Dear colleague,

The magnetic-dipole (M1) rate of a line between two fine-structure levels of one LS term is fixed by the wavelength and by the quantum numbers $L$, $S$ and $J$. Under the premises below, you need no radial wave function to turn a wavelength into a rate.

## Premises and conventions

I use SI units and measure angular momenta in units of $\hbar$. The operators $\mathbf L$ and $\mathbf S$ are the total orbital and spin angular momenta of the electrons, and $\mathbf J=\mathbf L+\mathbf S$. The indices $p$ and $q$ run over the Cartesian components $x,y,z$. The upper level of a line is labelled $k$ and the lower level $i$, and the upper level has the statistical weight $g_k=2J_k+1$. The vacuum wavelength is $\lambda$, so that $\omega=2\pi c/\lambda=(E_k-E_i)/\hbar$. I write $\mathcal S$ for the line strength to keep it apart from the spin $S$.

There are four premises.

1. The atom is free and at rest, and its nucleus has no spin.
2. The coupling is pure LS coupling. The levels are built from one term, a set of $(2L+1)(2S+1)$ orthonormal states $|\gamma LM_LSM_S\rangle$ of one parity, on which $\mathbf L$ and $\mathbf S$ act as the standard angular-momentum matrices. The label $\gamma$ holds everything else, including the radial functions, and is the same for all levels of the term. The Hamiltonian within the term is invariant under rotations.
3. The atom couples to the radiation through $H'=-\boldsymbol\mu\cdot\mathbf B$, with the field taken at the nucleus (the long-wavelength limit). The moment is $\boldsymbol\mu=-\mu_B\mathbf T$, where $\mathbf T=\mathbf L+2\mathbf S$ and $\mu_B=e\hbar/2m_e$, so the spin $g$ factor is set to 2. Every rate below is the partial rate due to this coupling.
4. The photon is emitted into empty space, and the rate is taken to first order in $H'$ in the amplitude, by Fermi's golden rule.

By the rule for adding angular momenta, the term contains each $J$ from $|L-S|$ to $L+S$ once. Schur's lemma then makes any rotationally invariant Hamiltonian within the term diagonal in the Clebsch–Gordan combinations $|JM\rangle$, with energies independent of $M$. The states are therefore fixed by symmetry whatever the level energies are, and we may treat those energies as separate inputs. Since all these states have the same parity, the electric dipole operator, which is odd, has no matrix elements between them.

I denote the projector on a level by

$$P_J=\sum_M|JM\rangle\langle JM| ,$$

and set $P_J=0$ for a value of $J$ that the term does not contain. The projectors commute with $\mathbf J$, and their sum is the identity within the term.

## From the golden rule to the line strength

I define the line strength, in units of $\mu_B^2$, as the squared matrix element summed over the sublevels of both levels and over the three components:

$$\mathcal S(J,J')=\sum_{M,M'}\sum_p|\langle J'M'|T_p|JM\rangle|^2=\sum_p\operatorname{Tr}\,(P_JT_pP_{J'}T_p). \tag{1}$$

The trace is unchanged by a cyclic permutation of its factors, so $\mathcal S(J,J')=\mathcal S(J',J)$. The strength is thus the same whichever level lies higher.

Quantise the field in a volume $\mathcal V$. A mode travelling along the unit vector $\mathbf n$, with a real magnetic polarisation vector $\mathbf b$ of unit length perpendicular to $\mathbf n$, contributes at the nucleus

$$\mathbf B=\sqrt{\frac{\mu_0\hbar\omega}{2\mathcal V}}\;\mathbf b\,(\hat a+\hat a^\dagger),$$

where a phase has been absorbed in the annihilation operator $\hat a$. With this normalisation the magnetic energy of the empty mode, $\mathcal V\langle B^2\rangle/2\mu_0$, equals $\hbar\omega/4$, which is half of the zero-point energy. For each polarisation, the number of modes per unit energy in the solid angle $d\Omega$ is $\mathcal V\omega^2d\Omega/[(2\pi)^3\hbar c^3]$.

Let $\mathbf m=\langle J_iM_i|\boldsymbol\mu|J_kM_k\rangle$. The golden rule gives the rate between these two sublevels as

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{\mu_0\hbar\omega}{2\mathcal V}\,\frac{\mathcal V\omega^2}{(2\pi)^3\hbar c^3}\int d\Omega\sum_{\mathbf b}|\mathbf b\cdot\mathbf m|^2 .$$

The two polarisation vectors and $\mathbf n$ form an orthonormal triad, so the sum over polarisations is $|\mathbf m|^2-|\mathbf n\cdot\mathbf m|^2$. The average of $n_pn_q$ over directions is $\delta_{pq}/3$. The integral is therefore $8\pi|\mathbf m|^2/3$, and

$$\Gamma=\frac{\mu_0\omega^3}{3\pi\hbar c^3}\,|\mathbf m|^2 . \tag{2}$$

The Einstein coefficient $A$ is the sum of $\Gamma$ over the lower sublevels $M_i$. The sum of $|\mathbf m|^2$ is $\mu_B^2$ times the expectation value of $\sum_pT_pP_{J_i}T_p$ in the state $|J_kM_k\rangle$. This operator is a scalar under rotations, so its expectation value is the same for all $g_k$ upper sublevels. By (1), these equal values add up to $\mathcal S$, and each of them is $\mathcal S/g_k$. Hence

$$A=\frac{\mu_0\mu_B^2\,\omega^3}{3\pi\hbar c^3}\,\frac{\mathcal S}{g_k}=C\,\frac{\mathcal S}{g_k\lambda^3},\qquad C=\frac{16\pi^3\mu_0\mu_B^2}{3h}. \tag{3}$$

The constant is $C$ = 2.697 × 10¹³ Å³ s⁻¹. If you insert $\lambda$ in ångström and $\mathcal S$ as the pure number defined by (1), you obtain $A$ in s⁻¹.

## Why no radial integral appears

By premise 2, the operators $\mathbf L$ and $\mathbf S$ act on the labels $M_L$ and $M_S$ and leave $\gamma$, $L$ and $S$ unchanged. They map the term into itself, so $\mathbf T$ has no matrix element between the term and any state orthogonal to it. Within the term, the radial functions enter a matrix element of $\mathbf T$ through the norm of the states, which is 1. The line strength is therefore a function of the angular-momentum quantum numbers alone.

To find this function, write

$$\mathbf T=\mathbf J+\mathbf S .$$

Since $\mathbf J$ commutes with the projectors, $P_{J'}\mathbf JP_J=0$ for $J'\ne J$. Between different levels we may thus replace $\mathbf T$ by $\mathbf S$:

$$\mathcal S(J,J')=W(J,J')\quad(J'\ne J),\qquad W(J,J')=\sum_p\operatorname{Tr}\,(P_JS_pP_{J'}S_p). \tag{4}$$

The spin is a vector operator with respect to $\mathbf J$. By the Wigner–Eckart theorem, $W(J,J')$ vanishes unless $J'$ is $J-1$, $J$ or $J+1$. For a given level with $J>0$ there are then three unknowns,

$$W_-=W(J,J-1),\qquad W_0=W(J,J),\qquad W_+=W(J,J+1),$$

and $W_-$ is the strength we want. The restriction to $J>0$ loses no line, because I take $J$ to be the larger of the two angular momenta of the line. I abbreviate the eigenvalues of $\mathbf J^2$, $\mathbf L^2$ and $\mathbf S^2$ as

$$X=J(J+1),\qquad u=L(L+1),\qquad v=S(S+1).$$

## Three relations for the three unknowns

**Closure.** Sum $W(J,J')$ over $J'$. The projectors $P_{J'}$ add up to the identity, which leaves the trace of $P_J\mathbf S^2$. Since $\mathbf S^2=v$ throughout the term and the level has $2J+1$ states,

$$W_-+W_0+W_+=(2J+1)\,v . \tag{5}$$

**The diagonal part.** Within one level the Wigner–Eckart theorem makes $\mathbf S$ proportional to $\mathbf J$, so that $P_J\mathbf SP_J=\eta\,\mathbf JP_J$ with a number $\eta$. Taking the scalar product with $\mathbf J$ shows that $\eta X$ is the value of $\mathbf S\cdot\mathbf J$ in that level. Squaring $\mathbf L=\mathbf J-\mathbf S$ gives this value as $(X+v-u)/2$, and so $\eta=(X+v-u)/2X$. It follows that

$$W_0=\eta^2\operatorname{Tr}\,(P_J\mathbf J^2)=(2J+1)\,\frac{(X+v-u)^2}{4X}. \tag{6}$$

Subtracting (6) from (5) gives the sum of the two off-diagonal strengths:

$$W_++W_-=(2J+1)\left[v-\frac{(X+v-u)^2}{4X}\right]. \tag{7}$$

**A weighted sum.** To separate $W_+$ from $W_-$, we need an operator that distinguishes the levels. Take $K=\mathbf L\cdot\mathbf S$, used here as an algebraic tool with no assumption about the energies. Squaring $\mathbf J=\mathbf L+\mathbf S$ gives its eigenvalues and their differences:

$$K_J=\tfrac12(X-u-v),\qquad K_{J+1}-K_J=J+1,\qquad K_{J-1}-K_J=-J .$$

The commutation rules of the spin give

$$\sum_p[S_p,[S_z,S_p]]=[S_x,\mathrm iS_y]+[S_y,-\mathrm iS_x]=-2S_z ,$$

and by cyclic permutation the same holds with $S_x$ or $S_y$ in place of $S_z$. Multiply the identity for the component $S_q$ by $L_q$, which commutes with the spin, and sum over $q$. The result is

$$\sum_p[S_p,[K,S_p]]=-2K .$$

Written out, the left side is $2\sum_pS_pKS_p-\mathbf S^2K-K\mathbf S^2$. With $\mathbf S^2=v$ we obtain

$$\sum_pS_pKS_p=(v-1)\,K . \tag{8}$$

Now insert $K=\sum_{J'}K_{J'}P_{J'}$ on the left of (8), multiply both sides by $P_J$ and take the trace. By the definition of $W$ in (4),

$$K_{J-1}W_-+K_JW_0+K_{J+1}W_+=(2J+1)(v-1)K_J .$$

Subtracting $K_J$ times (5) removes both $W_0$ and the term in $v$, and leaves

$$(J+1)\,W_+-J\,W_-=-(2J+1)\,K_J . \tag{9}$$

## Solving for the line strength

Multiply (7) by $J+1$ and subtract (9). The unknown $W_+$ drops out, and the left side becomes $(2J+1)W_-$. Dividing by $2J+1$ and using $(J+1)/X=1/J$ gives

$$W_-=(J+1)\,v-\frac{(X+v-u)^2}{4J}+\frac{X-u-v}{2},$$

or, after multiplication by $4J$,

$$4J\,W_-=4Xv-(X+v-u)^2+2J\,(X-u-v).$$

The first two terms on the right combine to $2X(u+v)-X^2-(u-v)^2$. Adding the third term and collecting gives

$$4J\,W_-=2(u+v)(X-J)-X(X-2J)-(u-v)^2 .$$

Here $X-J=J^2$ and $X(X-2J)=J^2(J^2-1)$, so the right side is a quadratic polynomial in $J^2$:

$$4J\,W_-=-J^4+(2u+2v+1)\,J^2-(u-v)^2 . \tag{10}$$

Its roots are $(L-S)^2$ and $(L+S+1)^2$, because these two numbers have the required sum and product:

$$(L-S)^2+(L+S+1)^2=2u+2v+1,\qquad (L-S)(L+S+1)=u-v .$$

Factorising (10) and using (4), we arrive at the Shortley–Pasternack formula,

$$\boxed{\;\mathcal S(J,J-1)=\frac{\left[J^2-(L-S)^2\right]\left[(L+S+1)^2-J^2\right]}{4J}\;} \tag{11}$$

in units of $\mu_B^2$. Together with (3) it gives the rate,

$$A=\frac{C}{g_k\lambda^3}\,\frac{\left[J^2-(L-S)^2\right]\left[(L+S+1)^2-J^2\right]}{4J}. \tag{12}$$

Equations (11) and (12) hold under premises 1 to 4, for any number of electrons and any spacing of the levels. When you apply them, $J$ is the larger angular momentum of the pair, while $g_k$ belongs to the level of higher energy. Thus $g_k=2J+1$ if the level $J$ lies above the level $J-1$, and $g_k=2J-1$ if the order is inverted.

Both brackets in (11) are positive for $|L-S|<J\le L+S$, so every pair of levels with adjacent $J$ has a nonzero strength. The expression vanishes at $J=|L-S|$ and at $J=L+S+1$, the two values for which one member of the pair would lie outside the term. It is also symmetric in $L$ and $S$, in agreement with the fact that $\mathbf L=\mathbf J-\mathbf S$ and $\mathbf S$ have opposite matrix elements between different levels. If you replace the factor 2 in premise 3 by a general $g_s$, then $\mathbf T=\mathbf J+(g_s-1)\mathbf S$, and (11) is multiplied by $(g_s-1)^2$.

## A direct check on a doublet

For a $^2P$ term, $L=1$ and $S=1/2$, and (11) gives

$$\mathcal S\left(\tfrac32,\tfrac12\right)=\frac{\left(\frac94-\frac14\right)\left(\frac{25}4-\frac94\right)}{6}=\frac43 .$$

You can recover this value from the states themselves. In the basis $|M_L,M_S\rangle$, with Condon–Shortley phases, the two states with $M=1/2$ are

$$|J=\tfrac32\rangle=\sqrt{\tfrac23}\,|0,\tfrac12\rangle+\sqrt{\tfrac13}\,|1,-\tfrac12\rangle,\qquad |J=\tfrac12\rangle=-\sqrt{\tfrac13}\,|0,\tfrac12\rangle+\sqrt{\tfrac23}\,|1,-\tfrac12\rangle .$$

The operator $T_z$ has the eigenvalue $M_L+2M_S$, which is 1 for the first basis state and 0 for the second. Its matrix element between the two levels is therefore $-\sqrt2/3$, with square $2/9$. The states with $M=-1/2$ contribute the same square, so the $z$ component supplies $4/9$ to (1). The three components contribute equally, since a rotation that carries one axis into another leaves the projectors unchanged. The total is $4/3$, as (11) requires.

## Level order and scaling with charge

For this section I add a model of the energies. The electrons outside closed subshells occupy $2p$ orbitals in a central field with potential energy $U(r)$, and the splitting is the first-order effect of

$$H_{\rm so}=\sum_\nu\xi(r_\nu)\,\mathbf l_\nu\cdot\mathbf s_\nu,\qquad \xi(r)=\frac{\hbar^2}{2m_e^2c^2}\,\frac1r\frac{dU}{dr},$$

where $\nu$ labels the electrons. The Wigner–Eckart theorem, applied separately to the orbital and spin variables, makes this operator proportional to $\mathbf L\cdot\mathbf S$ within the term. I write it as $\kappa\zeta\,\mathbf L\cdot\mathbf S$, where $\zeta$ is the mean of $\xi$ in the $2p$ orbital and $\kappa$ is a pure number fixed by the angular and spin parts of the states. The differences of $K_J$ found above then give the Landé interval rule,

$$E_J-E_{J-1}=\kappa\,\zeta\,J . \tag{13}$$

For a single $2p$ electron, $\kappa=1$. For $2p^4$, take the determinant in which the orbitals $m_l=1,0,-1$ are occupied with spin up and the orbital $m_l=1$ is also occupied with spin down. It has $M_L=M_S=1$. The raising operators of $\mathbf L$ and $\mathbf S$ both annihilate it, because every state to which an electron could be raised is occupied. It therefore belongs to a $^3P$ term.

In this determinant the mean of $\mathbf L\cdot\mathbf S$ is $M_LM_S=1$, and the mean of $H_{\rm so}$ is

$$\zeta\sum m_lm_s=\zeta\left(\tfrac12+0-\tfrac12-\tfrac12\right)=-\tfrac12\zeta .$$

Hence $\kappa=-1/2$ for $2p^4\,{}^3P$. In an attractive field, with $dU/dr>0$, the constant $\zeta$ is positive and this term is inverted: $J=2$ lies lowest and $J=0$ highest.

Now take a Coulomb field of effective charge $Z_{\rm eff}$, that is, $U=-Z_{\rm eff}e^2/4\pi\varepsilon_0r$. With $\rho=r/a_0$ and $a_0$ the Bohr radius, the normalised radial probability density of the $2p$ orbital is $Z_{\rm eff}^5\rho^4e^{-Z_{\rm eff}\rho}/24$, so

$$\langle\rho^{-3}\rangle=\frac{Z_{\rm eff}^5}{24}\int_0^\infty\rho\,e^{-Z_{\rm eff}\rho}\,d\rho=\frac{Z_{\rm eff}^3}{24}.$$

In terms of the fine-structure constant $\alpha$ and the Hartree energy $E_h$, we have $\hbar/m_ec=\alpha a_0$ and $e^2/4\pi\varepsilon_0=E_ha_0$. These relations give

$$\zeta=\tfrac12\alpha^2E_hZ_{\rm eff}\langle\rho^{-3}\rangle=\frac{\alpha^2Z_{\rm eff}^4}{48}\,E_h . \tag{14}$$

To put (3) in the same units, use $\mu_0\mu_B^2=\pi\alpha\hbar^3/m_e^2c$ and $m_ec^2=E_h/\alpha^2$. Inserting $\hbar\omega=|\kappa|\zeta J$ from (13), with $\zeta$ from (14), then yields

$$A=\frac{\alpha^5\mathcal S}{3g_k}\left(\frac{\hbar\omega}{E_h}\right)^3\frac{E_h}{\hbar}=\frac{\mathcal S}{3g_k}\left(\frac{|\kappa|J}{48}\right)^3\alpha^{11}Z_{\rm eff}^{12}\,\frac{E_h}{\hbar}. \tag{15}$$

For a given line of a given term, the rate in this Coulomb model scales as $Z_{\rm eff}^{12}$. The whole power comes from the cube of an interval that grows as $Z_{\rm eff}^4$, since the line strength does not contain the charge.

## The two O I lines

I model neutral oxygen by the configuration $1s^22s^22p^4$ in an attractive central field, and assume that its levels form a pure $^3P$ term. As given data I take the nominal wavelengths $\lambda_a$ = 63 μm and $\lambda_b$ = 145 μm. The rates below are those of this model at these wavelengths.

By (13) with $\kappa=-1/2$, the emission lines are $J=1\to2$ and $J=0\to1$, and the first has the larger interval. I therefore assign $\lambda_a$ to $1\to2$ and $\lambda_b$ to $0\to1$. The remaining pair, $0\to2$, has no M1 strength, because $J$ would change by 2.

The interval rule would make $\lambda_b/\lambda_a$ equal to 2, whereas the given ratio is 2.30, so no single $\zeta$ reproduces both wavelengths. I use (13) for the order and the assignment of the levels, and take the frequencies from the given wavelengths. Equation (12) permits this, since it was derived for any spacing of the levels.

With $L=S=1$, formula (11) reduces to $\mathcal S(J,J-1)=J(9-J^2)/4$, so that

$$\mathcal S(2,1)=\frac52,\qquad \mathcal S(1,0)=2 .$$

For the level $J=1$ these are $W_+$ and $W_-$. Their sum is $9/2$, as (7) demands, and $2W_+-W_-=3$, as (9) demands. The term is inverted, so the upper-level weights are 3 for the line $1\to2$ and 1 for the line $0\to1$. Equation (12) then gives:

| Line | $\lambda$ (μm) | $\mathcal S$ | $g_k$ | $A$ (s⁻¹) | $1/A$ (s) |
|---|---|---|---|---|---|
| $^3P_1\to{}^3P_2$ | 63 | 5/2 | 3 | 8.99 × 10⁻⁵ | 1.11 × 10⁴ |
| $^3P_0\to{}^3P_1$ | 145 | 2 | 1 | 1.77 × 10⁻⁵ | 5.65 × 10⁴ |

The ratio of the two rates is $A_a/A_b=\tfrac5{12}(\lambda_b/\lambda_a)^3$, which equals 5.08.

To turn these rates into a ratio of emitted powers, suppose that your source has $N_J$ atoms in the level $J$, that the emission is spontaneous and that every photon escapes. The power in a line is then $\Phi=N_{J_k}A\,hc/\lambda$. If the populations follow a Boltzmann distribution at the temperature $\Theta$, then $N_1/N_0=3\exp(hc/\lambda_bk_B\Theta)$, because the level $J=0$ lies $hc/\lambda_b$ above the level $J=1$. The statistical weights cancel against those in (12), and

$$\frac{\Phi_a}{\Phi_b}=\frac54\left(\frac{\lambda_b}{\lambda_a}\right)^4\exp\!\left(\frac{hc}{\lambda_bk_B\Theta}\right).$$

Here $hc/\lambda_bk_B$ = 99.2 K, and the power ratio decreases with rising temperature towards the limit 35.1. At a given temperature of 300 K, the model puts 48.8 times as much power into your 63 μm line as into your 145 μm line.

The power ratio climbs steeply as the temperature falls below $hc/\lambda_bk_B$ = 99.2 K, because the level $J=0$ empties relative to the level $J=1$. The plot shows $\Phi_a/\Phi_b$ against $\Theta$ for Boltzmann populations, with the wavelengths held at 63 μm and 145 μm. Well above that temperature the curve flattens towards 35.1, and the ratio tells you little about $\Theta$.

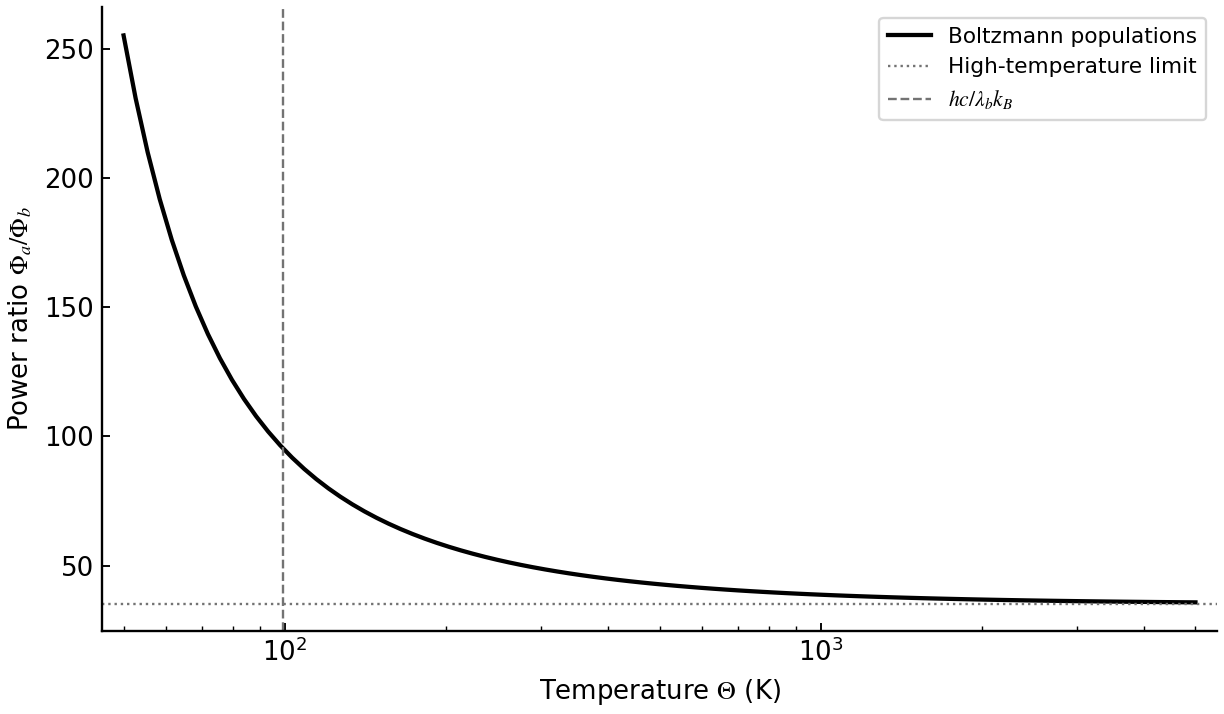

With best regards